## How much does electron-phonon coupling change the Fermi velocity and the Fermi step in a copper model?

I describe copper at $T=0$ by an isotropic band in which electrons couple to phonons, and I want to follow the mass enhancement from the self-energy to numbers. The data are:

- Debye temperature of Cu: $\Theta_D=$ 343 K (compiled value, Wikipedia).
- Coupling constant, assumed: $\lambda=$ 0.13.
- Fermi wavenumber, assumed: $k_F=$ 14 nm⁻¹.
- Band mass without phonon coupling, assumed: $m_b=$ 1 $m_e$.
- Coupling spectrum, assumed to have the Debye form $\alpha^2F(\Omega)=\lambda(\Omega/\Omega_D)^2$ for $0<\Omega<\Omega_D=k_B\Theta_D$, and zero above.
- Band energy near the Fermi level, assumed linear: $\xi_k=\hbar v_b(k-k_F)$.

**Find**

1. the slope of the real part of the self-energy at the Fermi level,
2. the renormalised mass $m^*$ and velocity $v^*$, and whether $k_F$ moves,
3. the height of the step in the momentum distribution at $k_F$,
4. the energy and width of the state at $k=k_F-\delta k$ with $\delta k=$ 0.005 nm⁻¹,
5. the slope of the dispersion at $3\Omega_D$ below the Fermi level.

---

## Answer

### Conventions and premises

Both $\omega$ (electron) and $\Omega$ (phonon) are energies, and $\omega$ and $\xi_k$ are counted from the Fermi level. The retarded Green's function is

$$G(k,\omega)=\frac{1}{\omega-\xi_k-\Sigma(\omega)} .$$

I take the self-energy to second order in the coupling, without vertex corrections. The density of states is constant, and the band is symmetric about the Fermi level and much wider than $\Omega_D$, so its edges go to $\pm\infty$. The matrix elements are averaged over the Fermi surface, which makes $\Sigma$ independent of $k$. Coulomb effects are taken to be contained in $m_b$.

With $N(0)$ the density of states per spin and $g$ the matrix element, the dimensionless spectrum is $\alpha^2F(\Omega)=N(0)\langle|g|^2\delta(\Omega-\Omega_q)\rangle$. Its coupling constant is

$$\lambda=2\int_0^\infty\frac{\alpha^2F(\Omega)}{\Omega}\,d\Omega .$$

The Debye form has the right normalisation: $2\int_0^{\Omega_D}\lambda\,\Omega\,d\Omega/\Omega_D^2=\lambda$.

### 1. Slope of the self-energy

At $T=0$ the intermediate electron state is either empty ($\varepsilon>0$) or filled ($\varepsilon<0$):

$$\Sigma(\omega)=\int_0^\infty d\Omega\,\alpha^2F(\Omega)\left[\int_0^\infty\frac{d\varepsilon}{\omega-\varepsilon-\Omega+i0}+\int_{-\infty}^0\frac{d\varepsilon}{\omega-\varepsilon+\Omega+i0}\right].$$

The two energy integrals are taken together with symmetric limits. Replacing $\varepsilon$ by $-\varepsilon$ in the second one gives, for the real part,

$$-\int_0^\infty\frac{2\omega\,d\varepsilon}{(\Omega+\varepsilon)^2-\omega^2}=-\ln\left|\frac{\Omega+\omega}{\Omega-\omega}\right| ,$$

as a principal value when $|\omega|>\Omega$. Hence

$$\mathrm{Re}\,\Sigma(\omega)=-\int_0^\infty d\Omega\,\alpha^2F(\Omega)\ln\left|\frac{\Omega+\omega}{\Omega-\omega}\right| .$$

For the Debye spectrum, set $u=\omega/\Omega_D$ and integrate by parts:

$$\mathrm{Re}\,\Sigma=-\lambda\Omega_D\,b(u),\qquad b(u)=\frac13\left[\ln\left|\frac{1+u}{1-u}\right|+u+u^3\ln\left|\frac{1-u^2}{u^2}\right|\right].$$

For small $u$ the first logarithm is $2u$ to leading order, and the last term vanishes faster than $u$. Thus $b(u)\to u$ and

$$-\left.\frac{d\,\mathrm{Re}\,\Sigma}{d\omega}\right|_{\omega=0}=\lambda .$$

The slope of $\mathrm{Re}\,\Sigma$ is therefore −0.13, a pure number because both $\Sigma$ and $\omega$ are energies. The phonon cutoff is $\Omega_D=k_B\Theta_D=$ 29.6 meV. It sets the energy scale on which $\Sigma$ varies, but it cancels from the slope at $\omega=0$.

The imaginary part follows from the delta functions in the energy integrals:

$$\mathrm{Im}\,\Sigma(\omega)=-\pi\int_0^{|\omega|}\alpha^2F(\Omega)\,d\Omega=-\frac{\pi\lambda|\omega|^3}{3\Omega_D^2}\qquad(|\omega|<\Omega_D).$$

It vanishes faster than $\omega$, so the excitations become sharp at the Fermi level.

### 2. Mass, velocity and Fermi wavenumber

The quasiparticle energy $E_k$ solves

$$E_k-\mathrm{Re}\,\Sigma(E_k)=\xi_k .$$

Because $\mathrm{Re}\,\Sigma$ is odd in $\omega$, it is zero at $\omega=0$. The solution $E_k=0$ therefore belongs to $\xi_k=0$, which is the original $k_F$. Part 3 shows that the electron number is also unchanged at this chemical potential.

Differentiating with respect to $k$ at $k_F$ gives

$$(1+\lambda)\frac{dE_k}{dk}=\frac{d\xi_k}{dk}=\hbar v_b .$$

There is no term $\partial\Sigma/\partial k$, by the premise above. With $\hbar v^*=dE_k/dk$ and the masses defined by $m_b=\hbar k_F/v_b$ and $m^*=\hbar k_F/v^*$,

$$\boxed{\frac{m^*}{m_b}=\frac{v_b}{v^*}=1+\lambda}$$

The numbers for the model are:

- $v_b=\hbar k_F/m_b=$ 1.62 × 10⁶ m/s
- $v^*=v_b/(1+\lambda)=$ 1.43 × 10⁶ m/s
- $m^*=(1+\lambda)m_b=$ 1.13 $m_e=$ 1.03 × 10⁻³⁰ kg

### 3. The Fermi step

Near the Fermi level the Green's function becomes

$$G\simeq\frac{1}{(1+\lambda)\omega-\xi_k}=\frac{Z}{\omega-Z\xi_k},\qquad Z=\frac{1}{1+\lambda}.$$

To show that the residue $Z$ is also the step in the occupation, write the occupation per spin as $n_k=\int_{-\infty}^0A(k,\omega)\,d\omega$, where $A=-\mathrm{Im}\,G/\pi$ has unit weight. On the imaginary axis, $G(k,i\nu)=\int A(k,\omega)\,d\omega/(i\nu-\omega)$. Integrating its real part over $\nu$ gives $-\tfrac{\pi}{2}\int A\,\mathrm{sgn}(\omega)\,d\omega$, and therefore

$$n_k=\frac12+\frac1\pi\int_0^\infty\mathrm{Re}\,G(k,i\nu)\,d\nu .$$

The energy integral of part 1, continued to $\omega=i\nu$ with $\nu>0$, equals $-2i\arctan(\nu/\Omega)$. Thus $G(k,i\nu)=1/(i\tilde\nu-\xi_k)$ with

$$\tilde\nu=\nu+2\int_0^\infty\alpha^2F(\Omega)\arctan\frac{\nu}{\Omega}\,d\Omega ,$$

and

$$n_k=\frac12-\frac1\pi\int_0^\infty\frac{\xi_k\,d\nu}{\tilde\nu^2+\xi_k^2}.$$

Now set $\nu=|\xi_k|t$ and let $\xi_k\to0$. Then $\tilde\nu/|\xi_k|\to(1+\lambda)t$. Since $\tilde\nu\ge\nu$, the integrand stays below $1/(1+t^2)$, so the limit may be taken inside the integral:

$$n_k\to\frac12\mp\frac1\pi\int_0^\infty\frac{dt}{1+(1+\lambda)^2t^2}=\frac12\mp\frac{1}{2(1+\lambda)} ,$$

with the upper sign just outside $k_F$ and the lower sign just inside. The step is

$$\boxed{n_{k_F^-}-n_{k_F^+}=Z=\frac1{1+\lambda}}$$

For the given coupling, $Z=$ 0.885. The occupation is 0.942 just inside $k_F$ and 0.0575 just outside.

The formula for $n_k$ also shows that $n_k-\tfrac12$ is odd in $\xi_k$. The occupation lost at $-\xi$ equals that gained at $+\xi$. With the symmetric band and constant density of states assumed here, the electron number is conserved without a shift of the chemical potential, and $k_F$ stays at 14 nm⁻¹.

### 4. A state just below the Fermi level

The band energy at $k_F-\delta k$ is

$$\xi=-\hbar v_b\,\delta k ,$$

which is −5.334 meV. The linear quasiparticle formula $E=Z\xi$ gives −4.720 meV.

To include the curvature of $\mathrm{Re}\,\Sigma$, solve the full equation

$$u+\lambda\,b(u)=\frac{\xi}{\Omega_D},\qquad E=u\,\Omega_D .$$

Its root gives $E=$ −4.701 meV. The magnitude from the linear formula is larger by 0.42 %.

For the width, expand $G$ about the quasiparticle energy and use the Fermi-level value of $Z$. The denominator becomes $(\omega-E)/Z+i|\mathrm{Im}\,\Sigma(E)|$, so the full width at half maximum is, to leading order,

$$\Gamma=2Z|\mathrm{Im}\,\Sigma(E)|=\frac{2\pi Z\lambda|E|^3}{3\Omega_D^2}.$$

With $E=Z\xi$ this is 0.029 meV, or 0.61 % of $|E|$.

### 5. The slope at $3\Omega_D$ below the Fermi level

For $|\omega|>\Omega_D$, differentiating the logarithm in $\mathrm{Re}\,\Sigma$ gives

$$\frac{d\,\mathrm{Re}\,\Sigma}{d\omega}=\int_0^{\Omega_D}\alpha^2F(\Omega)\frac{2\Omega}{\omega^2-\Omega^2}\,d\Omega .$$

This is positive, opposite in sign to the slope at $\omega=0$. With $p=|\omega|/\Omega_D$ the Debye spectrum yields

$$\frac{d\,\mathrm{Re}\,\Sigma}{d\omega}=\lambda\left[p^2\ln\frac{p^2}{p^2-1}-1\right].$$

The velocity $v$ defined by the slope of the real-part dispersion therefore obeys

$$\frac{v}{v_b}=\frac{1}{1-d\,\mathrm{Re}\,\Sigma/d\omega} .$$

At $p=3$ this ratio is 1.0079, compared with 0.88496 at the Fermi level. The factor $1+\lambda$ thus belongs to the low-energy slope; at $3\Omega_D$ the dispersion is slightly steeper than the bare band.

How far from the Fermi level does the low-energy slope of the self-energy persist? The plot shows $|\mathrm{Re}\,\Sigma|$ against $|\omega|/\Omega_D$ for $\lambda=$ 0.13 and $\Omega_D=$ 29.6 meV, together with the line $\lambda|\omega|$. The curve starts along this line, rises somewhat above it and peaks just below $\Omega_D$; past the peak it falls, which is the reversed slope found above for $|\omega|>\Omega_D$.

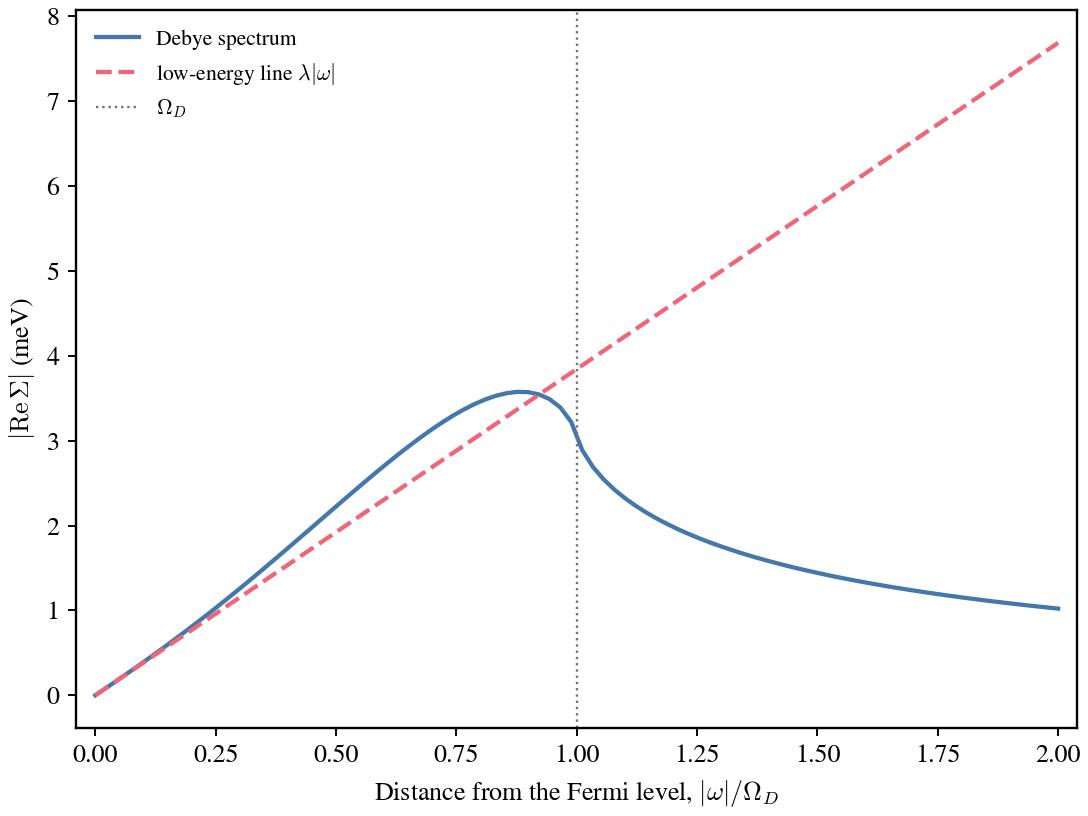

### Results for the copper model

| Quantity | Without phonon coupling | With phonon coupling |
|---|---|---|
| Mass at the Fermi level ($m_e$) | 1 | 1.13 |
| Fermi velocity (m/s) | 1.62 × 10⁶ | 1.43 × 10⁶ |
| Fermi wavenumber (nm⁻¹) | 14 | 14 |
| Step in $n_k$ | 1 | 0.885 |